# At which temperature does the powder leave the gas?

**Student:** The penetration law for a cooled exhaust line reads
$$P_0=\left(\frac{T_{\rm out}}{T_{\rm in}}\right)^{K_T\,\mathrm{Pr}} .$$
It evaluates thermophoresis at the bulk temperature. The powder deposits on the wall, and the wall is cold. Why is the bulk temperature allowed in there at all?

**Lecturer:** Let us find the line where it enters. $N$ is the number of particles per mass of gas, and $P$ is $N$ at the outlet divided by $N$ at the inlet. $T$ is the absolute bulk temperature, $T_w$ the uniform wall temperature, and $y$ the distance from the wall. Fluxes toward the wall count as positive. The thermophoretic drift toward the cold side has the speed
$$v=K_T\,\frac{\nu}{T}\frac{dT}{dy},\qquad \nu=\frac{\mu}{\rho},\qquad \mathrm{Pr}=\frac{\mu c_p}{k},$$
with viscosity $\mu$, gas density $\rho$, heat capacity per mass $c_p$ and conductivity $k$. I take $K_T$, $\mathrm{Pr}$ and $c_p$ as constant. Particles that reach the wall stay there. They neither form nor merge in the line, and they take no share in the heat balance.

**Student:** Then the balances along the duct are easy. With gas mass flow $\dot m$, perimeter $p$, heat flux $q$ and particle flux $J$ to the wall,
$$\dot m c_p\frac{dT}{dx}=-p\,q,\qquad \dot m\frac{dN}{dx}=-p\,J .$$

**Lecturer:** Divide the second by the first. The duct drops out:
$$\frac{dN}{dT}=\frac{c_pJ}{q}\equiv j .$$
Everything now hangs on $j$. At the wall the gas conducts $q=k\,dT/dy$, and the drift carries $J=\rho N v=K_T\,\mu N\,(dT/dy)/T$. The ratio is
$$j=a\,\frac{N}{T},\qquad a=K_T\,\mathrm{Pr}.$$
If $N$ and $T$ on the right are bulk values, then $dN/N=a\,dT/T$, and integration gives $P_0$. That "if" is the assumption.

## The wall temperature, tried honestly

**Student:** So I repair it. The gradient was taken at the wall, so I write $T_w$ in the denominator and keep the bulk $N$. Then $dN/N=a\,dT/T_w$ and
$$P_{\rm wall}=\exp\!\left[-\frac{a\,(T_{\rm in}-T_{\rm out})}{T_w}\right].$$

**Lecturer:** You have moved one of the two quantities to the wall and left the other in the core. Look at the layer next to the wall. Let it be thin, steady and free of axial flow, with conduction and thermophoresis as its transport. Then neither $q$ nor $J$ changes across it. What does $j=aN/T$ tell you?

**Student:** That $N/T$ is the same everywhere in the layer. So $N$ falls toward the wall in proportion to $T$.

**Lecturer:** Which means that you may evaluate $N/T$ at the wall or at the outer edge of the layer, provided both quantities come from the same place. For an ideal gas at uniform pressure there is a second way to see it. The product $\rho T$ is uniform. So is $\mu\,dT/dy=\mathrm{Pr}\,q/c_p$. Hence the drift speed $v=K_T\,(\mu\,dT/dy)/(\rho T)$ is uniform too, and so is the number of particles per volume, $\rho N$. Your repair multiplies the bulk $N$ by the higher density at the wall, and so it overstates the number of particles there.

**Student:** I object to the wall value. Particles that stick are removed, so $N$ should be zero at the wall. You have it at a finite value.

**Lecturer:** Then add Brownian diffusion with diffusivity $D$, and let $d=\rho c_pD/k$ be constant in the layer. The flux relation becomes
$$d\,\frac{dN}{dT}+a\,\frac NT=j,\qquad N(T_w)=0,$$
where $T$ is for the moment the local temperature. Its solution is
$$N=\frac{j\,T}{a+d}\left[1-\left(\frac{T_w}{T}\right)^{1+a/d}\right].$$
As $d\to0$ at any fixed $T>T_w$, the bracket tends to 1 and $N\to jT/a$. The fall to zero shrinks into a film at the wall, and the flux is the one we had. From here on I take this limit.

**Student:** Then the bulk temperature is right after all?

**Lecturer:** It is right if the layer of pure conduction and drift begins at the bulk state. That is the assumption in its precise form: the core is uniform in $T$ and $N$ right up to the edge of this sublayer.

## Dropping the assumption

**Student:** In a turbulent gas, I would put something between the core and the sublayer, where eddies do the carrying and the temperature already falls.

**Lecturer:** Do that. Call it the eddy layer, also thin, steady and free of axial flow. Let a fraction $\beta$ of the total temperature drop lie across it, so that the sublayer begins at
$$T_*=T-\beta\,(T-T_w),\qquad 0\le\beta<1 .$$
The old law is $\beta=0$. I take $\beta$ as constant along the line.

**Student:** Eddies mix, so $N$ in the eddy layer equals the bulk $N$. The sublayer then gives $j=aN/T_*$, and we are done.

**Lecturer:** The same eddies mix heat, and you have just allowed the temperature to fall across them. Use one eddy diffusivity $\varepsilon$ for both, and leave molecular transport out of this layer:
$$q=\rho c_p\varepsilon\frac{dT}{dy},\qquad J=\rho\varepsilon\frac{dN}{dy}.$$
Take the ratio.

**Student:** $dN/dT=c_pJ/q=j$. So $N$ must fall as well. If $N_*$ is the value at the edge of the sublayer,
$$N-N_*=j\,\beta\,(T-T_w).$$

**Lecturer:** And the sublayer demands $N_*=jT_*/a$. With diffusion present, $N$ cannot jump at the edge, and this continuity is kept in the limit $d\to0$. Eliminate $N_*$:
$$N=\frac ja\left[T_*+a\beta(T-T_w)\right]
\quad\Longrightarrow\quad
j=\frac{a\,N}{T-\beta(1-a)(T-T_w)} .$$

**Student:** The factor $1-a$ looks suspicious. Where does it come from physically?

**Lecturer:** From two opposing effects. To first order in $\beta$, the cooler edge raises $1/T_*$ by the relative amount $\beta(T-T_w)/T$. The depleted edge lowers $N_*$ by the relative amount $a\beta(T-T_w)/T$. Their sum is
$$j\simeq a\,\frac NT\left[1+\beta(1-a)\,\frac{T-T_w}{T}\right].$$
For $a=1$ the two cancel, because then $N$ falls in proportion to $T$ in the eddy layer too. For $0<a<1$ the cooler edge wins, and more powder is lost than the old law says.

## The first correction along the line

**Student:** Now put it back into $dN/dT=j$. The correction needs the integral of $(T-T_w)/T^2$ between outlet and inlet.

**Lecturer:** That integral is
$$B=\int_{T_{\rm out}}^{T_{\rm in}}\frac{T-T_w}{T^2}\,dT
=\ln\frac{T_{\rm in}}{T_{\rm out}}-T_w\left(\frac1{T_{\rm out}}-\frac1{T_{\rm in}}\right),$$
so that
$$\boxed{\;\ln P\simeq -a\ln\frac{T_{\rm in}}{T_{\rm out}}-a(1-a)\,\beta\,B\;}$$
For $T_{\rm in}>T_{\rm out}>T_w$ the integrand is positive, hence $B>0$.

**Student:** A first-order term is worth little to me unless I know what the rest does.

**Lecturer:** Within this two-layer model we can keep every order. Write $g=\beta(1-a)$. The denominator of $j$ is $(1-g)T+gT_w$, which is linear in $T$, and therefore
$$P=\left[\frac{(1-g)T_{\rm out}+gT_w}{(1-g)T_{\rm in}+gT_w}\right]^{a/(1-g)} .$$
Differentiating $\ln P$ with respect to $\beta$ at $\beta=0$ returns $-a(1-a)B$, as it must.

## Titania powder in oxygen

**Student:** Numbers, then. Titania powder in oxygen enters the line at 800 K and leaves at 320 K.

**Lecturer:** Those two temperatures are given. The rest defines a model line: I assume $K_T=$ 0.55, $\mathrm{Pr}=$ 0.7, a wall at 300 K, and $\beta=$ 0.25. Then $a=$ 0.385, and the old law gives $P_0=$ 0.703.

**Student:** And the correction?

**Lecturer:** The integral is $B=$ 0.354. The exponent therefore shifts by $a(1-a)\beta B=$ 0.0209, and the penetration becomes 0.688. That is a relative decrease of 2.1 %. In terms of deposit, the fraction of the particles left in the line rises from 0.297 to 0.312.

**Student:** You chose $\beta$. I could choose another.

**Lecturer:** Choose them all. Here the boxed formula stands beside the full one:

| $\beta$ | $P$, first correction | $P$, all orders |
|---|---|---|
| 0 | 0.703 | 0.703 |
| 1/4 | 0.688 | 0.687 |
| 1/2 | 0.674 | 0.669 |
| limit 1 | 0.646 | 0.625 |

In the row with $\beta=1/4$, the orders beyond the first add less than a tenth of the first correction to the exponent.

**Student:** Does the last row bound the damage?

**Lecturer:** Yes, in this model. For $0<a<1$ and $T>T_w$, the denominator $T-\beta(1-a)(T-T_w)$ shrinks as $\beta$ grows. So $j$ grows at given $N$ and $T$, and $P$ falls steadily with $\beta$. In the limit $\beta\to1$ the exponent $a/(1-g)$ becomes 1, and
$$P\to\frac{aT_{\rm out}+(1-a)T_w}{aT_{\rm in}+(1-a)T_w}.$$
With the assumed $K_T$, $\mathrm{Pr}$ and wall temperature, no choice of $\beta$ takes the penetration outside the interval from 0.625 to 0.703.

**Student:** And my wall-temperature repair?

**Lecturer:** It gives 0.540, which lies below the whole interval. Even with the sublayer squeezed down to the wall temperature, the eddy layer delivers gas depleted in particles, and your repair leaves that depletion out.

The curve of your repair stays below both limits of the two-layer model at every outlet temperature short of the inlet value, where all three meet at $P=1$. Plotted is the penetration against $T_{\rm out}$, with the inlet held at 800 K, the wall at 300 K and $a=$ 0.385. The old law and the limit $\beta\to1$ enclose what the model allows for any $\beta$.

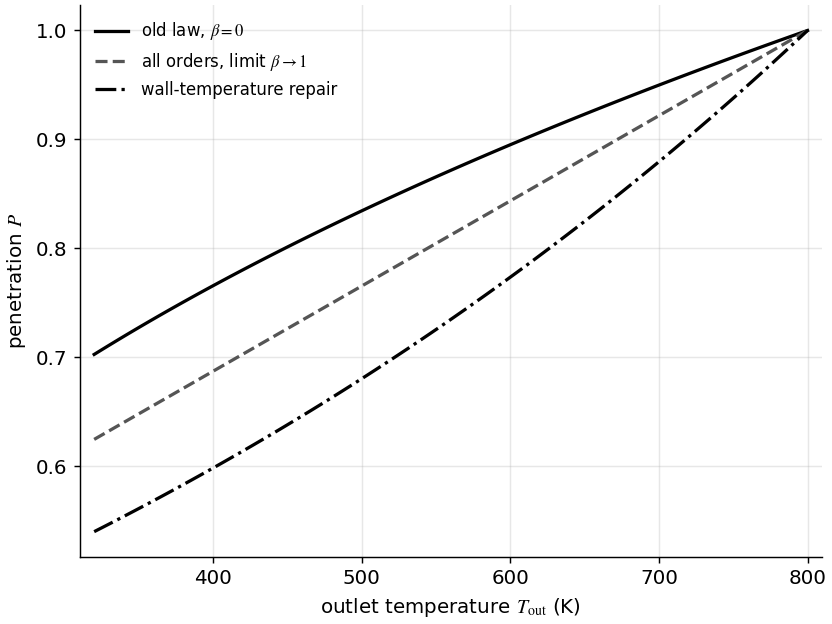

## Three more objections

**Student:** The wall temperature was absent from the old law. Now it appears, and you assumed its value. How much rides on that?

**Lecturer:** At fixed inlet and outlet temperatures, $B$ falls linearly as $T_w$ rises. Gas that is cooled by the wall cannot leave colder than the wall, so the smallest $B$ belongs to the limit $T_w\to T_{\rm out}$:
$$B_{\min}=\ln\frac{T_{\rm in}}{T_{\rm out}}-1+\frac{T_{\rm out}}{T_{\rm in}} .$$
With the same $\beta$, the shift of the exponent is then 0.0187 instead of 0.0209. A warmer wall reduces the correction but does not remove it.

**Student:** Second objection. The old law was free of the heat-transfer coefficient. Your $\beta$ depends on how heat crosses the layers, so the coefficient has come back.

**Lecturer:** Part of it has. Give the eddy layer the conductance $h_e$ and the sublayer $h_s$, both per area. The same $q$ passes through both:
$$q=h_e(T-T_*)=h_s(T_*-T_w)=h(T-T_w),\qquad \frac1h=\frac1{h_e}+\frac1{h_s}.$$
The first and last expressions for $q$ give
$$\beta=\frac{T-T_*}{T-T_w}=\frac h{h_e}=\frac{h_s}{h_e+h_s}.$$
Multiply both conductances by the same factor: $h$ changes, but $\beta$ and $P$ do not, provided that the end temperatures stay fixed. The line then needs a different length for the same cooling. What has come back is the ratio $h_s/h_e$, the split of the resistance between the layers.

**Student:** Third objection. $K_T$ is assumed as well. Could an error in it hide the whole effect?

**Lecturer:** Compare the two in the exponent. In the old law, $\ln P_0$ is proportional to $K_T$. A relative increase of $K_T$ by
$$\frac{\delta K_T}{K_T}=\frac{(1-a)\,\beta\,B}{\ln(T_{\rm in}/T_{\rm out})}$$
gives the same penetration as the first correction, where $a$ on the right is the value before the increase. In our model line this is 5.9 %. One measured penetration between these two end temperatures therefore cannot tell a larger $K_T$ from a nonzero $\beta$.

**Student:** Then how would I separate them?

**Lecturer:** Change the wall temperature and adjust the length so that $T_{\rm in}$ and $T_{\rm out}$ stay the same. With constant $K_T$ and $\mathrm{Pr}$, the old law predicts no change in $P$ for any value of $K_T$. If $\beta$ is also held fixed, the corrected law predicts
$$\frac{\partial\ln P}{\partial T_w}\simeq a(1-a)\,\beta\left(\frac1{T_{\rm out}}-\frac1{T_{\rm in}}\right).$$
For the model line, a wall warmer by 10 K raises the penetration by a relative 0.11 %.

**Student:** And where along the line does the correction act most strongly?

**Lecturer:** Its local relative size in $j$ is $\beta(1-a)(1-T_w/T)$, which grows with $T$. It is 9.6 % at the inlet and 0.96 % at the outlet. The bulk-temperature assumption costs most, relative to the local deposition rate, where the gas is hottest, and the cost vanishes as the gas approaches the wall temperature.